# Crossover from reaction to diffusion control: comments on the linear-parabolic law

**The statement.** A flat oxide film of thickness $x$ grows on (100) silicon in dry O$_2$ at a fixed temperature. With fast gas transfer its thickness obeys

$$x^2 + A x = B t,\qquad A=\frac{2D}{k},\qquad B=\frac{2DC^*}{N}.$$

The resistances of diffusion and reaction are equal at $x=A/2=D/k$. Starting from bare silicon, the film reaches this thickness at $t=\tfrac{3}{4}(A^2/B)$, and its growth rate is then half the initial value $B/A$.

**On the symbols.** $D$ is the diffusivity of dissolved O$_2$ in the oxide. $C^*$ is the O$_2$ concentration in the oxide in equilibrium with the gas. $N$ is the number of O$_2$ molecules built into unit volume of oxide. The rate constant $k$ is defined by the number of molecules consumed per unit area and time, $kC_i$, where $C_i$ is the dissolved concentration at the silicon interface. All four quantities are constant during growth.

**On "resistance".** A resistance here is a concentration difference divided by a molecular flux, so its unit is that of an inverse velocity. The reaction takes the flux $kC_i$ at the concentration $C_i$, and its resistance is $C_i/(kC_i)=1/k$. The diffusion resistance is the difference $C^*-C_i$ across the film divided by the same flux.

**On the coordinate.** Let $y$ be the depth below the outer oxide surface, measured in a frame fixed to the oxide already formed. New oxide appears at the silicon interface, $y=x(t)$. In this frame the film does not flow, and $dx/dt$ is the rate at which the total oxide thickness grows.

## First derivation: a uniform flux through resistances in series

**On "the same flux".** Suppose that at each instant the flux $F$ is the same at every depth and is entirely consumed by the reaction. Fick's law with constant $D$ then makes the concentration profile linear. Fast gas transfer holds the outer surface at $C^*$, so

$$F=\frac{D(C^*-C_i)}{x}=kC_i .$$

The second equality gives the interface concentration:

$$C_i=\frac{C^*}{1+kx/D}.$$

Multiplication by $k$ gives the flux:

$$F=\frac{C^*}{1/k+x/D}.$$

The denominator is the sum of the reaction resistance $1/k$ and the diffusion resistance $x/D$.

**On "equal".** The first resistance is constant and the second grows in proportion to $x$. They are equal at one thickness,

$$\frac{x}{D}=\frac1k\quad\Longrightarrow\quad x_c=\frac Dk=\frac A2 .$$

For $x<x_c$ the reaction has the larger resistance; for $x>x_c$ diffusion has it. This is the meaning given here to reaction control and diffusion control.

**On "half".** Each unit volume of oxide takes up $N$ molecules, so $N\,dx/dt=F$ and

$$\frac{dx}{dt}=\frac{C^*/N}{1/k+x/D}=\frac{B}{A+2x}.$$

At $x=0$ the rate is $kC^*/N=B/A$. At $x_c$ the total resistance has risen from $1/k$ to $2/k$ while the driving concentration $C^*$ is unchanged. The rate has therefore fallen to $(B/A)/2$.

**On the time.** Separate the variables and integrate from bare silicon:

$$t=\frac{N}{C^*}\int_0^x\left(\frac1k+\frac{y}{D}\right)dy
=\frac{N}{C^*}\left(\frac{x}{k}+\frac{x^2}{2D}\right).$$

Multiplication by $B=2DC^*/N$ turns this into $x^2+Ax=Bt$. At $x=A/2$,

$$Bt_c=\frac{A^2}{4}+\frac{A^2}{2}=\frac{3}{4}(A^2),
\qquad t_c=\frac{3}{4}\,\frac{A^2}{B}=\frac{3ND}{2k^2C^*}.$$

This completes the first derivation.

**On the factor 3/4.** Equal resistances at the end of the interval do not mean equal shares of the elapsed time. The reaction term $Ax/B$ contributes $A^2/(2B)$, and the diffusion term $x^2/B$ contributes $A^2/(4B)$. The reaction resistance was present at full size from the start, whereas the diffusion resistance grew from zero. Two thirds of $t_c$ therefore belong to the reaction and one third to diffusion.

The same count gives the mean growth rate up to the crossover:

$$\frac{x_c}{t_c}=\frac{A}{2}\cdot\frac{4}{3}\,\frac{B}{A^2}=\frac{2}{3}\,\frac{B}{A}.$$

It is two thirds of the initial rate, although the rate at the end is one half of it.

## Second derivation: the first moment of the diffusing oxidant

**On dropping the linear profile.** The second route starts from the time-dependent diffusion equation and does not prescribe the shape of the profile. Write $X(t)$ for the thickness and $C(y,t)$ for the concentration:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial y^2}\quad(0<y<X),\qquad C(0,t)=C^*,\qquad N\dot X=kC_i .$$

One more condition comes from counting molecules at the moving interface. As the film thickens by $dX$, the flux arriving there must supply the $N\,dX$ molecules built into the oxide and also the $C_i\,dX$ molecules dissolved in the new layer. Hence

$$-D\left.\frac{\partial C}{\partial y}\right|_{y=X}=(N+C_i)\dot X .$$

**On the choice of weight.** Multiply the diffusion equation by $y$ and integrate over the film. Define the first moment $M(t)=\int_0^X yC\,dy$. Its upper limit moves, so Leibniz's rule adds a boundary term:

$$\dot M=XC_i\dot X+D\int_0^X y\,\frac{\partial^2C}{\partial y^2}\,dy .$$

Integration by parts evaluates the last integral:

$$\dot M=XC_i\dot X+DX\left.\frac{\partial C}{\partial y}\right|_{X}-DC_i+DC^* .$$

The weight $y$ vanishes at the outer surface and so removes the unknown flux entering there. The interface balance replaces the remaining gradient term by $-X(N+C_i)\dot X$. The two terms containing $XC_i\dot X$ cancel, which leaves

$$\dot M=DC^*-DC_i-NX\dot X .$$

**On integrating without the profile.** The reaction law gives $C_i=N\dot X/k$. Every term on the right is now a constant or a time derivative. With $X=0$ and $M=0$ at $t=0$, integration gives

$$M+\frac{N X^2}{2}+\frac{ND}{k}X=DC^*t .$$

Multiplying by $2/N$ yields

$$X^2+AX+\frac{2}{N}\,M=Bt .$$

The linear-parabolic law has appeared with one extra term, which accounts for the oxidant dissolved in the film.

**A check on the cancellation.** For an infinitely fast reaction, $C_i=0$, the moving-boundary problem has the solution

$$X=2\lambda\sqrt{Dt},\qquad C=C^*\left[1-\frac{\operatorname{erf}\!\left(y/2\sqrt{Dt}\right)}{\operatorname{erf}\lambda}\right].$$

The interface balance fixes $\lambda$ through $N=C^*e^{-\lambda^2}/(\sqrt\pi\,\lambda\operatorname{erf}\lambda)$. Set $q=2\lambda e^{-\lambda^2}/(\sqrt\pi\operatorname{erf}\lambda)$. Direct integration gives $M=(1-q)DC^*t$, and the balance gives $NX^2/2=q\,DC^*t$. Their sum is $DC^*t$, as the moment relation with $1/k=0$ requires.

**On the size of the extra term.** Take $0\le C\le C^*$ throughout the film. Then $0\le M\le C^*X^2/2$. With $\varepsilon=C^*/N$ the moment relation becomes a pair of bounds:

$$X^2+AX\le Bt\le(1+\varepsilon)X^2+AX .$$

The right-hand bound shows that $X$ exceeds any given thickness after a long enough time, so the film does reach $A/2$. At that thickness

$$\frac{3}{4}\,\frac{A^2}{B}\le t\le\frac{3+\varepsilon}{4}\,\frac{A^2}{B}.$$

The relative width of this interval is $\varepsilon/3$. In the limit $\varepsilon\to0$ the crossover time is $\tfrac{3}{4}(A^2/B)$.

**On obtaining a rate from bounds on a time.** Two curves can lie close together and still have different slopes, so the rate needs a further step. Use $s=Bt$ as the variable, and let $N$ grow at fixed $C^*$, $D$ and $k$. Then $A$ stays fixed and $\varepsilon\to0$. The bounds force $X(s)$ towards the curve $x(s)$ defined by $x^2+Ax=s$.

Assume that the growth rate does not increase with time, which makes $X(s)$ concave. When concave functions converge to a differentiable function on an open interval, their slopes converge too, uniformly on closed intervals inside it. Therefore

$$\frac{dX}{ds}\longrightarrow\frac{dx}{ds}=\frac{1}{A+2x}.$$

The initial slope follows directly from the bounds. Dividing them by $X$ places $s/X$ between $A+X$ and $A+(1+\varepsilon)X$. As $X\to0$, $X/s$ tends to $1/A$, so the initial rate is $B/A$ for every $\varepsilon$. At $X=A/2$ the slope tends to $(1/A)/2$, half of the initial slope.

**On recovering the resistances.** The reaction law makes the growth rate proportional to $C_i$, and the initial rate $B/A=kC^*/N$ corresponds to $C_i=C^*$. In the limit,

$$\frac{C_i}{C^*}=\frac{A}{A+2x}.$$

The diffusion resistance, defined as a concentration difference over the reacting flux, is then

$$\frac{C^*-C_i}{kC_i}=\frac1k\left(\frac{C^*}{C_i}-1\right)=\frac{2x}{kA}=\frac xD .$$

The first derivation obtained $x/D$ from a linear profile; here it follows from the moment relation. It equals $1/k$ at $x=D/k=A/2$, where $C_i=C^*/2$. This completes the second derivation.

## Comments on the conditions in the statement

**On "fast gas transfer".** Let the gas deliver the flux $h(C^*-C_o)$, where $C_o$ is the dissolved concentration at the outer oxide surface and $h$ is referred to concentrations in the oxide. A third resistance $1/h$ joins the series, and the first derivation gives

$$\frac{dx}{dt}=\frac{C^*/N}{1/h+1/k+x/D},\qquad A=2D\left(\frac1k+\frac1h\right).$$

The rate is now halved at $x=A/2=D/k+D/h$, while diffusion and reaction have equal resistances at the smaller thickness $D/k$. At that smaller thickness the rate, divided by its initial value, is

$$\frac{1/k+1/h}{2/k+1/h}=\frac{1+k/h}{2+k/h}.$$

This is larger than one half for finite $h$ and tends to one half as $h/k\to\infty$. Fast gas transfer means this limit, in which the two thicknesses coincide.

**On "from bare silicon".** If an oxide of thickness $x_0<A/2$ is present at $t=0$, the lower limit of the time integral is $x_0$. The time still needed to reach the crossover is

$$t=\frac{3}{4}\,\frac{A^2}{B}-\frac{x_0^2+Ax_0}{B}.$$

The crossover thickness and the rate there are unchanged, because neither contains the starting thickness. The phrase "half its initial value" still refers to the rate $B/A$ of a bare surface. The film with $x_0>0$ starts at the smaller rate $B/(A+2x_0)$.

**On two other points called a crossover.** The linear law $x=Bt/A$ and the parabolic law $x^2=Bt$ intersect at $x=A$, $t=A^2/B$. This is an intersection of two limiting laws. The full law reaches $x=A$ at twice the time $A^2/B$, where the diffusion resistance is twice the reaction resistance and the rate is $(B/A)/3$.

The solved form of the growth law contains another time, $A^2/(4B)$:

$$\frac{x}{A/2}=\sqrt{1+\frac{t}{A^2/(4B)}}-1 .$$

At $t=A^2/(4B)$ the right side is $\sqrt2-1$, so the film is still thinner than $A/2$. The right side equals 1 when the square root equals two, which requires three times that time.

**On changing the supply of oxidant.** Multiply $C^*$ by a factor $f$ and leave $D$, $k$ and $N$ unchanged. The length $D/k$ does not contain $C^*$, so the crossover thickness stays the same. The coefficient $B$ is multiplied by $f$, so the crossover time is divided by $f$.

## A numerical model

**On the parameters.** Consider a model film on (100) silicon in dry O$_2$ at 900 °C. The assumed parameters are $D=$ 3 × 10⁻⁹ cm²/s, $k=$ 2 × 10⁻⁴ cm/s, $C^*=$ 5 × 10¹⁶ cm⁻³ and $N=$ 2.2 × 10²² cm⁻³. They belong to the model at this one temperature and orientation.

They give $A=$ 300 nm and $B=$ 1.36 nm²/s. The resistances are equal at 150 nm, which the film reaches after 49500 s. The growth rate falls from 0.00455 nm/s on bare silicon to 0.00227 nm/s at the crossover.

Time $t$ is varied in the plot of the oxide thickness grown from bare silicon, with $A=$ 300 nm and $B=$ 1.36 nm²/s held fixed. The full law follows the linear law at early times and approaches the parabolic law at late times. It passes through the marked point of equal resistances, $x_c=$ 150 nm at $t_c=$ 49500 s, which lies below the intersection of the two limiting laws at $x=A$.

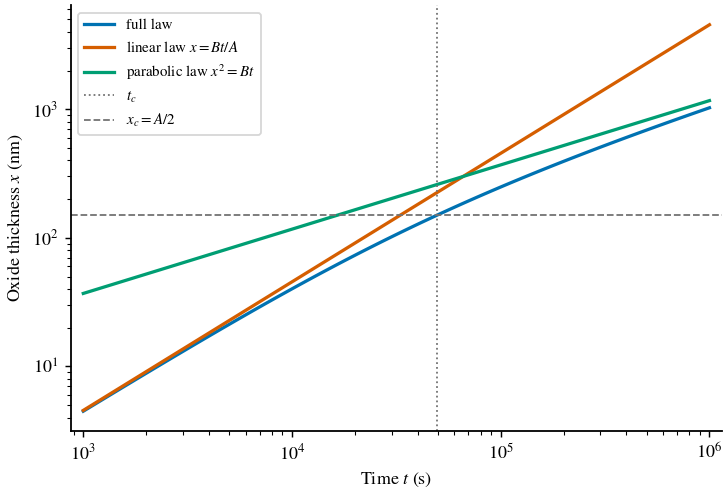

| Thickness | $x$ (nm) | $t$ (s) | Rate (nm/s) | Diffusion / reaction resistance |
|---|---|---|---|---|
| $A/4$ | 75 | 20625 | 0.00303 | 0.500 |
| $A/2$ | 150 | 49500 | 0.00227 | 1 |
| $A$ | 300 | 1.32 × 10⁵ | 0.00152 | 2 |

With a given starting oxide of 30 nm, the time to the crossover becomes 42240 s. For the film grown from bare silicon, the bounds of the second derivation enclose the crossover time within a relative width of 7.58 × 10⁻⁷.

## What each route assumes

**Shared premises.** Both routes take a flat film, one diffusing species, constant $D$, $k$, $C^*$ and $N$, a reaction of first order in $C_i$, and no reaction or drift in an electric field inside the oxide. Both use the limit of fast gas transfer and start from bare silicon.

**The first route** assumes in addition that the flux is uniform across the film at each instant and equals the flux consumed by the reaction. It thereby leaves out changes in the amount of dissolved oxidant. In return, the resistances, the rate and the time follow from algebra and one integral.

**The second route** keeps the dissolved oxidant and the time-dependent profile. It assumes $0\le C\le C^*$, and these premises suffice for the bounds on the crossover time at finite $\varepsilon$. For the rate and the diffusion resistance it further assumes a growth rate that does not increase with time, and it takes the limit $C^*/N\to0$. The uniform flux of the first route is not among its premises.